# Appendix: Upper failure-rate limit from a defect-free inspection

## Statement and conventions

An electrical test array contains $M$ contact holes printed in photoresist and transferred into a dielectric. A hole fails if it is electrically open. Each hole fails with the same probability $p$, independently of the others, and the test registers every failure. If no hole fails, the upper limit on $p$ at level $C$, with $0<C<1$, is

$$p_C = 1-(1-C)^{1/M}, \qquad p_C \simeq \frac{-\ln(1-C)}{M}\quad (M\to\infty).$$

To show $p<q$ at level $C$, for a target $0<q<1$, a defect-free inspection must cover

$$M \ge \frac{\ln(1-C)}{\ln(1-q)} \simeq \frac{-\ln(1-C)}{q}\quad (q\to 0)$$

holes. Logarithms are natural.

The level $C$ has a different meaning in each route. In Route 1 it is a confidence level: $p$ is fixed, the inspection outcome is random, and a false claim occurs with probability at most $1-C$. In Route 2 it is a credibility: the outcome is fixed, and $C$ is the posterior probability that $p$ lies below the limit. The two routes lead to the same number $p_C$.

The holes may be wired in series chains. A chain conducts if and only if all its holes conduct, so "no open chain" and "no failed hole" are the same event, and $M$ counts holes, not chains.

## Route 1: bounding the probability of a false claim

**The rule.** Choose a threshold $t$ between 0 and 1 before the inspection. If no hole fails, claim $p<t$. If any hole fails, make no claim. The task is to find the smallest $t$ for which the probability of a false claim is at most $1-C$, whatever the value of $p$.

**Probability of a clean inspection.** One hole passes with probability $1-p$. By independence, all $M$ pass with probability

$$Z(p)=(1-p)^M .$$

**Probability of a false claim.** If $p<t$, the claim is true whenever it is made, so the probability of a false claim is zero. If $p\ge t$, the claim is false whenever it is made, and it is made with probability $Z(p)$. Since $Z$ decreases with $p$, its largest value on $p\ge t$ is attained at $p=t$:

$$\max_{p\ge t} Z(p)=(1-t)^M .$$

**The threshold.** The requirement $(1-t)^M\le 1-C$ is equivalent to

$$t\ge 1-(1-C)^{1/M}.$$

The smallest admissible threshold is therefore $t=p_C$. A smaller one would break the guarantee at $p=t$, where a false claim would have a probability above $1-C$.

**Large $M$.** Put $L=-\ln(1-C)/M$. Then

$$p_C=1-e^{-L}=\int_0^L e^{-u}\,du .$$

For $u\ge 0$ the integrand obeys $1-u\le e^{-u}\le 1$, and integration gives

$$L-\frac{L^2}{2}\le p_C\le L .$$

The simple form $L$ thus lies on the safe side of $p_C$, and exceeds it by at most the fraction $L/2$ of $L$. This fraction vanishes as $M\to\infty$ at fixed $C$.

**Number of holes.** The target $q$ is shown if $p_C\le q$, that is, if $(1-q)^M\le 1-C$. Taking logarithms and dividing by the negative number $\ln(1-q)$ reverses the inequality:

$$M\ge\frac{\ln(1-C)}{\ln(1-q)} .$$

Because $\ln(1-q)\le -q$, the count $-\ln(1-C)/q$, rounded up to an integer, is sufficient. Because $\ln(1-q)/(-q)\to 1$ as $q\to 0$, it is also the leading form of the required count.

## Route 2: updating a distribution of the failure exponent

**The variable.** Describe a hole by its failure exponent

$$\lambda=-\ln(1-p), \qquad p=1-e^{-\lambda}, \qquad 0\le\lambda<\infty .$$

A hole passes with probability $e^{-\lambda}$. Knowledge of $\lambda$ is now expressed by a probability density, which each passing hole updates.

**The prior.** Start from the normalised density

$$w_0(\lambda)=b\,e^{-b\lambda},\qquad b>0,$$

and let $b\to 0$ after the update. This limit represents a prior that is flat in $\lambda$.

**The update.** By Bayes' theorem, each passing hole multiplies the density by $e^{-\lambda}$, up to normalisation. After $M$ passing holes the density is

$$w_M(\lambda)=\frac{b\,e^{-(M+b)\lambda}}{\int_0^\infty b\,e^{-(M+b)\lambda'}\,d\lambda'}=(M+b)\,e^{-(M+b)\lambda}.$$

The factor $b$ cancels, so the limit exists and is normalised:

$$w_M(\lambda)\to M e^{-M\lambda}\qquad (b\to0).$$

**The limit on $\lambda$.** The posterior probability that the exponent lies below $\Lambda$ is

$$\int_0^{\Lambda} M e^{-M\lambda}\,d\lambda = 1-e^{-M\Lambda}.$$

Setting it equal to $C$ gives

$$\Lambda=\frac{-\ln(1-C)}{M}.$$

**The limit on $p$.** Since $p$ increases with $\lambda$, the event $\lambda<\Lambda$ is the event $p<1-e^{-\Lambda}$. The limit is therefore

$$1-e^{-\Lambda}=1-(1-C)^{1/M}=p_C .$$

**Large $M$.** From $e^{\Lambda}\ge 1+\Lambda$ it follows that

$$\frac{\Lambda}{1+\Lambda}\le 1-e^{-\Lambda}\le\Lambda .$$

As $M\to\infty$, $\Lambda\to0$ and the ratio $p_C/\Lambda$ tends to 1.

**Number of holes.** The condition $p<q$ means $\lambda<-\ln(1-q)$. Its posterior probability is $1-(1-q)^M$. Requiring at least $C$ gives $(1-q)^M\le1-C$, and hence the count stated at the start.

## The array of the example

Take $M=$ 10¹⁰ holes, no failure, and $C=$ 0.95. Then $-\ln(1-C)=$ 2.996, so the simple form of the limit is 3.0$/M$. The full expression gives

$$p_C=1-(1-C)^{1/M},$$

with the value 3.00 × 10⁻¹⁰. By the bound of Route 1, the simple form exceeds this by at most a fraction 1.5 × 10⁻¹⁰ of itself.

Now let the target be $q=$ 10⁻¹⁰. The required number of defect-free holes is 3.00 × 10¹⁰, which is 3.00 times the size of the array. One clean array therefore does not show $p<q$ at the chosen level. The level it does reach for this target is $1-(1-q)^M=$ 0.632. Inspecting as many holes as the reciprocal of the target rate is thus not enough for $C=$ 0.95.

The level reached for the target, $1-(1-q)^M$, is plotted against the number of defect-free holes $M$, with $q=$ 10⁻¹⁰ held fixed. The curve rises ever more slowly: it stands at 0.632 for $M=1/q$, the size of the array, and meets the chosen level $C=$ 0.95 only at the required count of 3.00 × 10¹⁰ holes.

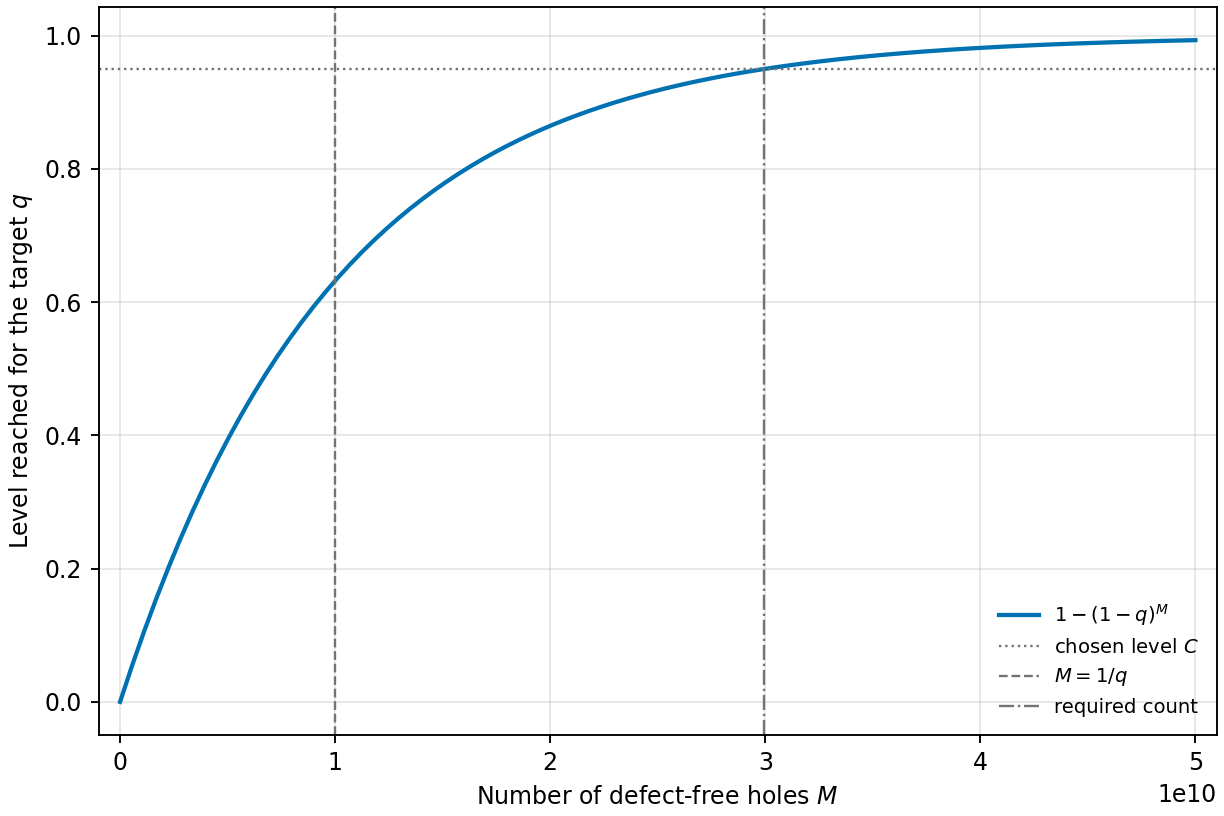

## What each route assumes

**Both routes** use independent holes, complete detection and an outcome with no failure. Independence enters through the product of the pass probabilities. Its role can be seen in a model in which holes fail or pass together in groups of $g$, with independent groups and $M/g$ an integer. The probability of a clean inspection is then $(1-p)^{M/g}$, and the limit becomes

$$p_C^{(g)}=1-(1-C)^{g/M}.$$

For an assumed group size $g=$ 100, the same clean array gives the limit 3.00 × 10⁻⁸. The number of independent groups, not the number of holes, sets the limit in this model.

**Route 1** assumes a fixed $p$ and a rule chosen before the inspection, with no prior distribution. Two of its premises can be relaxed.

- *Unequal holes.* Let hole $i$ fail with probability $p_i$, and let $\bar p$ be the mean over the array. The inequality of arithmetic and geometric means gives
$$\prod_{i=1}^{M}(1-p_i)\le(1-\bar p)^M .$$
The argument then holds with $\bar p$ in place of $p$, and the limit applies to the array mean.
- *Incomplete detection.* Let the test register a failed hole with probability $d$, independently for each hole, and let it pass every sound hole. A hole is then registered as failed with probability $dp$. Route 1 bounds this product, so the limit on $p$ is $p_C/d$ (or 1, if that is smaller). For an assumed $d=$ 0.9, it is 3.33 × 10⁻¹⁰.

**Route 2** assumes a prior that is flat in $\lambda$. The claim it yields is conditional on the clean outcome that was obtained, and it depends on this prior. Keeping $b$ finite shows how:

$$p_C^{[b]}=1-(1-C)^{1/(M+b)} .$$

The prior acts like $b$ additional passing holes. Since $dp=e^{-\lambda}\,d\lambda$, a prior uniform in $p$ corresponds to $b=1$ and replaces $M$ by $M+1$. For any fixed $b$, the ratio of the exponent limits with and without the prior term is $M/(M+b)$, which tends to 1 as $M\to\infty$. The large-$M$ form is therefore the same for every prior of this family with fixed $b$.